# Coupled dissociation and ionisation of a diatomic gas

I want the composition of a gas in which molecules A$_2$ break into atoms A, and the atoms ionise into A$^+$ and electrons. Both reactions draw on the same nuclei, so I have to solve them together. The questions are when nearly all nuclei sit in neutral atoms, and how large the atomic fraction can become.

## Premises and conventions

1. The gas is in thermal equilibrium at temperature $T$ in a volume $V$. The species are A$_2$, A, A$^+$ and e$^-$, with numbers $N_j$ and number densities $n_j=N_j/V$. I write $n_M$ for the molecules, $n_A$ for the atoms, $n_i$ for the ions and $n_e$ for the electrons.
2. The species form an ideal mixture: interactions enter through the binding energies alone. Translation is classical and nondegenerate.
3. The gas is neutral, so $n_i=n_e$.
4. $n$ is the density of nuclei, whether bound in molecules or not:
$$n=2n_M+n_A+n_i .$$
5. The zero of energy is a pair of separated atoms at rest in their ground state. $D>0$ is the energy needed to dissociate a molecule from its lowest level, and $I>0$ is the energy needed to ionise an atom from its ground state.

For the explicit constants I specialise to a hydrogen-like model. The atom stays in its electronic ground state, with twofold electron-spin degeneracy. The molecule has a nondegenerate electronic ground state of type $^1\Sigma_g^+$, a classical rigid rotation and a harmonic vibration. Each nucleus has $g_N$ spin states. The masses obey $m_A=m_i+m_e$ and $m_M=2m_A$.

## From the free energy to two mass-action laws

Let $\zeta_j$ be the one-particle partition function of species $j$ per volume, including its energy offset. For an ideal mixture, Stirling's formula gives
$$F=-k_BT\sum_j N_j\left[\ln\frac{\zeta_jV}{N_j}+1\right],\qquad \mu_j=\frac{\partial F}{\partial N_j}=k_BT\ln\frac{n_j}{\zeta_j}.$$

At fixed $T$ and $V$, equilibrium minimises $F$. Four species with two conserved quantities, nuclei and charge, leave two independent reactions. A small advance of the dissociation of A$_2$ into two atoms changes $F$ in proportion to $2\mu_A-\mu_M$. An advance of A $\to$ A$^+$ + e$^-$ changes it in proportion to $\mu_i+\mu_e-\mu_A$. Both must vanish:
$$\frac{n_A^2}{n_M}=\frac{\zeta_A^2}{\zeta_M}\equiv K_D(T),\qquad \frac{n_in_e}{n_A}=\frac{\zeta_i\zeta_e}{\zeta_A}\equiv K_I(T).$$

The second derivatives $\partial^2F/\partial N_j^2=k_BT/N_j$ are positive and the mixed ones vanish. $F$ is therefore strictly convex, the constraints are linear, and a stationary point with positive densities is the unique minimum. With neutrality the second law reads $n_e^2=K_In_A$. Both constants are densities.

## The two constants for the hydrogen-like model

The momentum integral for a particle of mass $m$ is
$$\frac{1}{h^3}\int_0^\infty4\pi p^2e^{-p^2/2mk_BT}\,dp=\frac1{\lambda^3},\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}} .$$

**Atom, ion, electron.** With the spin factors and the offset $I$ assigned to the ion,
$$\zeta_A=\frac{2g_N}{\lambda_A^3},\qquad \zeta_i=\frac{g_N}{\lambda_i^3}e^{-I/k_BT},\qquad \zeta_e=\frac{2}{\lambda_e^3}.$$

**Molecule.** Let the rotational levels be $k_B\theta_rJ(J+1)$. The classical rotor replaces the level sum by
$$\int_0^\infty(2J+1)e^{-J(J+1)\theta_r/T}dJ=\frac{T}{\theta_r}.$$
Exchange symmetry assigns one part of the $g_N^2$ nuclear-spin states to even $J$ and the other part to odd $J$. In the classical limit even and odd $J$ each contribute half the integral. The combined factor is therefore $g_N^2T/(2\theta_r)$.

The vibrational levels, counted from the lowest one, are $k_B\theta_vv$, and their geometric sum is $1/(1-e^{-\theta_v/T})$. The molecule's lowest level lies at $-D$, and $\lambda_M^{-3}=2\sqrt2\,\lambda_A^{-3}$. Hence
$$\zeta_M=\frac{2\sqrt2}{\lambda_A^3}\,\frac{g_N^2T}{2\theta_r}\,\frac{e^{D/k_BT}}{1-e^{-\theta_v/T}} .$$

**Results.** In $\zeta_A^2/\zeta_M$ the nuclear-spin factors cancel, and the remaining factors combine to
$$K_D=\frac{2\sqrt2}{\lambda_A^3}\,\frac{\theta_r}{T}\left(1-e^{-\theta_v/T}\right)e^{-D/k_BT}.$$

In $\zeta_i\zeta_e/\zeta_A$ all spin factors cancel. The masses combine to the reduced mass $\mu=m_im_e/m_A$:
$$K_I=\frac{1}{\lambda_\mu^3}e^{-I/k_BT},\qquad \lambda_\mu=\frac{h}{\sqrt{2\pi\mu k_BT}} .$$

For $I$ I use the nonrelativistic Bohr energy, $I=\tfrac12E_h\,\mu/m_e$, where $E_h$ is the Hartree energy.

## The quartic

The mass-action laws express the neutral densities through $n_e$:
$$n_A=\frac{n_e^2}{K_I},\qquad n_M=\frac{n_A^2}{K_D}=\frac{n_e^4}{K_I^2K_D}.$$
I insert them into the balance of nuclei:
$$\boxed{\;\frac{2n_e^4}{K_I^2K_D}+\frac{n_e^2}{K_I}+n_e=n\;}$$

The left side rises strictly from 0 to infinity as $n_e$ runs from 0 to infinity. So there is exactly one positive root for each $n>0$, and it fixes all four densities.

For the analysis I prefer the atom density as the variable:
$$n=\frac{2n_A^2}{K_D}+n_A+\sqrt{K_In_A}. \tag{1}$$
This map from $n_A$ to $n$ is also strictly increasing. At fixed $T$, scanning $n_A$ is therefore equivalent to scanning $n$.

The two ends follow from the powers in (1). As $n\to0$ the square-root term dominates, and $n_e/n\to1$. As $n\to\infty$ the quadratic term dominates, and $2n_M/n\to1$. The atomic fraction vanishes at both ends, so any atomic plateau must lie between them.

## The atomic plateau

I define the atomic fraction and two dimensionless parameters,
$$x=\frac{n_A}{n},\qquad \epsilon=\frac{n}{K_D},\qquad \eta=\sqrt{\frac{K_I}{n}} .$$
Division of (1) by $n$ gives
$$2\epsilon x^2+x+\eta\sqrt x=1. \tag{2}$$
The first term is the fraction of nuclei in molecules, and the third is the fraction in ions.

**Expansion.** For small $\epsilon$ and $\eta$ I put $x=1-\delta$. At first order $\delta=2\epsilon+\eta$. At the next order $x^2\to1-2\delta$ and $\sqrt x\to1-\delta/2$, so
$$\delta=2\epsilon+\eta-\left(4\epsilon+\tfrac12\eta\right)(2\epsilon+\eta)+\dots$$
The product is $8\epsilon^2+5\epsilon\eta+\tfrac12\eta^2$, and
$$x=1-2\epsilon-\eta+8\epsilon^2+5\epsilon\eta+\tfrac12\eta^2+\dots$$
To first order this is the plateau formula
$$\boxed{\;\frac{n_A}{n}\simeq1-\frac{2n}{K_D}-\sqrt{\frac{K_I}{n}}\;}$$

**Error bound.** Let $\delta_1=2\epsilon+\eta$. Since $0<x<1$, both $x^2$ and $\sqrt x$ are below 1, and (2) gives $x\ge1-\delta_1$. The plateau formula is thus a lower bound.

For an upper bound I use $\sqrt x\ge x^2$, which turns (2) into $x\le1-\delta_1x^2$. If $\delta_1\le1$, I insert $x\ge1-\delta_1$ and obtain
$$x\le1-\delta_1(1-\delta_1)^2\le1-\delta_1+2\delta_1^2 .$$
If $\delta_1>1$, then $x<1$ already implies the same final inequality, because $2\delta_1^2>\delta_1$. In every case
$$0\le x-(1-\delta_1)\le2\delta_1^2. \tag{3}$$

**Both inequalities are necessary.** Suppose the atomic fraction is within a tolerance $\tau$ of unity: $x\ge1-\tau$ with $0<\tau<1$. The first and third terms of (2) are positive and add up to $1-x\le\tau$, so neither exceeds $\tau$. With $x\ge1-\tau$ this means
$$\frac{n}{K_D}\le\frac{\tau}{2(1-\tau)^2},\qquad \frac{K_I}{n}\le\frac{\tau^2}{1-\tau}.$$
For small $\tau$ both ratios are small. Conversely, (3) shows that small ratios make $x$ close to 1. The plateau therefore exists if and only if
$$K_I\ll n\ll K_D .$$

The two sides are not equally demanding. The molecular loss is linear in $n/K_D$, while the ionic loss goes as the square root of $K_I/n$.

## The largest atomic fraction at a given temperature

Division of (1) by $n_A$ gives the inverse fraction without approximation:
$$\frac1x=1+\frac{2n_A}{K_D}+\sqrt{\frac{K_I}{n_A}} .$$
Its derivative with respect to $n_A$ vanishes where $2/K_D=\tfrac12K_I^{1/2}n_A^{-3/2}$, that is, at
$$n_A^*=K_D\left(\frac{K_I}{16K_D}\right)^{1/3}.$$
The derivative is negative below this density and positive above it, so $1/x$ has its global minimum there.

At $n_A^*$ the molecular term equals $(K_I/2K_D)^{1/3}$ and the ionic term is twice as large. Hence
$$x_{\max}=\frac{1}{1+3\left(K_I/2K_D\right)^{1/3}} . \tag{4}$$
At the best density, twice as many nuclei are in ions as in molecules. Equation (4) also gives the condition on temperature: an atomic fraction of at least $1-\tau$ is reachable at some density exactly when
$$\frac{K_I}{K_D}\le2\left[\frac{\tau}{3(1-\tau)}\right]^3 .$$

## When the two reactions decouple

**Few ions.** If I drop $n_e$ from the balance of nuclei, a quadratic remains, with root
$$n_A^{(0)}=\frac{K_D}{4}\left(\sqrt{1+\frac{8n}{K_D}}-1\right). \tag{5}$$
To bound the error I set $g(u)=2u^2/K_D+u$. The full solution obeys $g(n_A)=n-n_e$, while $g(n_A^{(0)})=n$, so $n_A\le n_A^{(0)}$. Since $g(u)/u$ increases with $u$,
$$1-\frac{n_e}{n}\le\frac{n_A}{n_A^{(0)}}\le1 .$$
Relative to $n_A^{(0)}$, the error of (5) is at most the ionised fraction $n_e/n$. The electron density then follows from $n_e=\sqrt{K_In_A}$.

**Few molecules.** If I drop $n_M$, the balance becomes $n_e^2/K_I+n_e=n$, with root
$$n_e^{(0)}=\frac{K_I}{2}\left(\sqrt{1+\frac{4n}{K_I}}-1\right).$$
The same argument, with $n_e$ as the variable, gives $1-2n_M/n\le n_e/n_e^{(0)}\le1$.

## Fixed pressure

The pressure counts particles rather than nuclei. For the ideal mixture, with $n_i=n_e$,
$$\frac{P}{k_BT}=n_M+n_A+2n_e=\frac{n_A^2}{K_D}+n_A+2\sqrt{K_In_A}. \tag{6}$$
The right side rises strictly with $n_A$, so $P$ and $T$ also fix a unique composition. In terms of electrons,
$$\frac{n_e^4}{K_I^2K_D}+\frac{n_e^2}{K_I}+2n_e=\frac{P}{k_BT}.$$
Compared with the quartic at fixed $n$, the molecular coefficient is halved and the ionic one doubled. Subtracting (6) from the balance of nuclei gives
$$n=\frac{P}{k_BT}+n_M-n_e .$$

## Numerical illustration: a hydrogen layer in a brown dwarf envelope

I take a layer of pure hydrogen at $P=$ 1000 bar and $T=$ 5000 K. The molecular parameters are assumed model values: $D=$ 4.5 eV, $\theta_r=$ 90 K and $\theta_v=$ 6000 K. The Bohr formula gives $I=$ 13.60 eV. The results below are those of this ideal model.

The two constants are

- $K_D=$ 6.96 × 10²⁵ $\mathrm{m^{-3}}$,
- $K_I=$ 1.68 × 10¹³ $\mathrm{m^{-3}}$.

The particle density is $P/k_BT=$ 1.45 × 10²⁷ $\mathrm{m^{-3}}$. I solve (6) for $n_A$ and obtain $n=$ 2.61 × 10²⁷ $\mathrm{m^{-3}}$. The nuclei are distributed as follows.

| Form | Particle density ($\mathrm{m^{-3}}$) | Fraction of nuclei |
|---|---|---|
| molecules | 1.16 × 10²⁷ | 0.891 |
| atoms | 2.85 × 10²⁶ | 0.109 |
| ions | 6.91 × 10¹⁹ | 2.64 × 10⁻⁸ |

The layer satisfies $K_I<n$ but violates $n<K_D$. Here $2n/K_D=$ 75.0, so the lower bound $1-\delta_1$ is negative and the plateau formula does not apply. Most nuclei are in molecules. Because the ionised fraction is so small, the quadratic (5) suffices for the atoms: it gives $n_A^{(0)}=$ 2.85 × 10²⁶ $\mathrm{m^{-3}}$.

The largest value of $n_j\lambda_j^3$ in the layer belongs to the molecules and is 6.1 × 10⁻⁶, which is consistent with nondegenerate translation.

At the same temperature the plateau lies at lower density. Its best point is $n_A^*=$ 1.72 × 10²¹ $\mathrm{m^{-3}}$, where (6) gives a pressure of 119 Pa. There the fraction of nuclei outside neutral atoms is $1-x_{\max}=$ 1.48 × 10⁻⁴, and the plateau formula gives 1.48 × 10⁻⁴ for the same quantity. At 5000 K this model hydrogen can thus be almost entirely atomic, but at 1000 bar it is compressed past the plateau into the molecular regime.

Neutral atoms hold nearly all nuclei on a broad plateau between $K_I$ and $K_D$, with ions taking over at lower density and molecules at higher density; the layer lies beyond $K_D$, on the molecular side. The curves are the three fractions of nuclei from the full equation (2) against $n$, at fixed $T=$ 5000 K and with the molecular parameters of the layer.

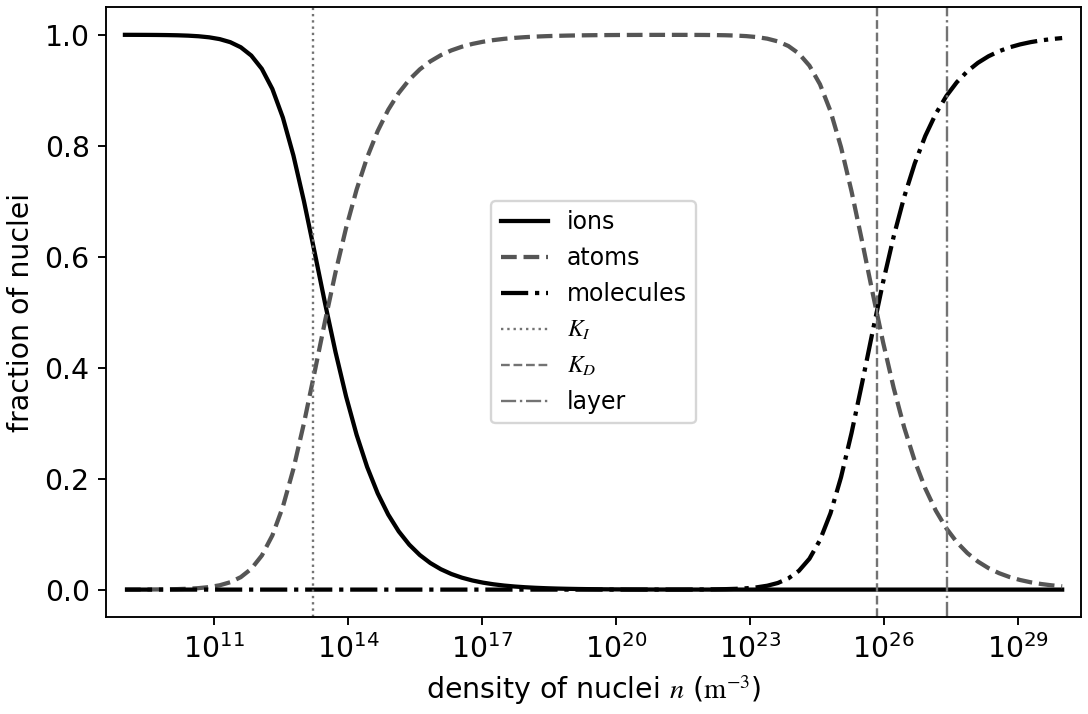

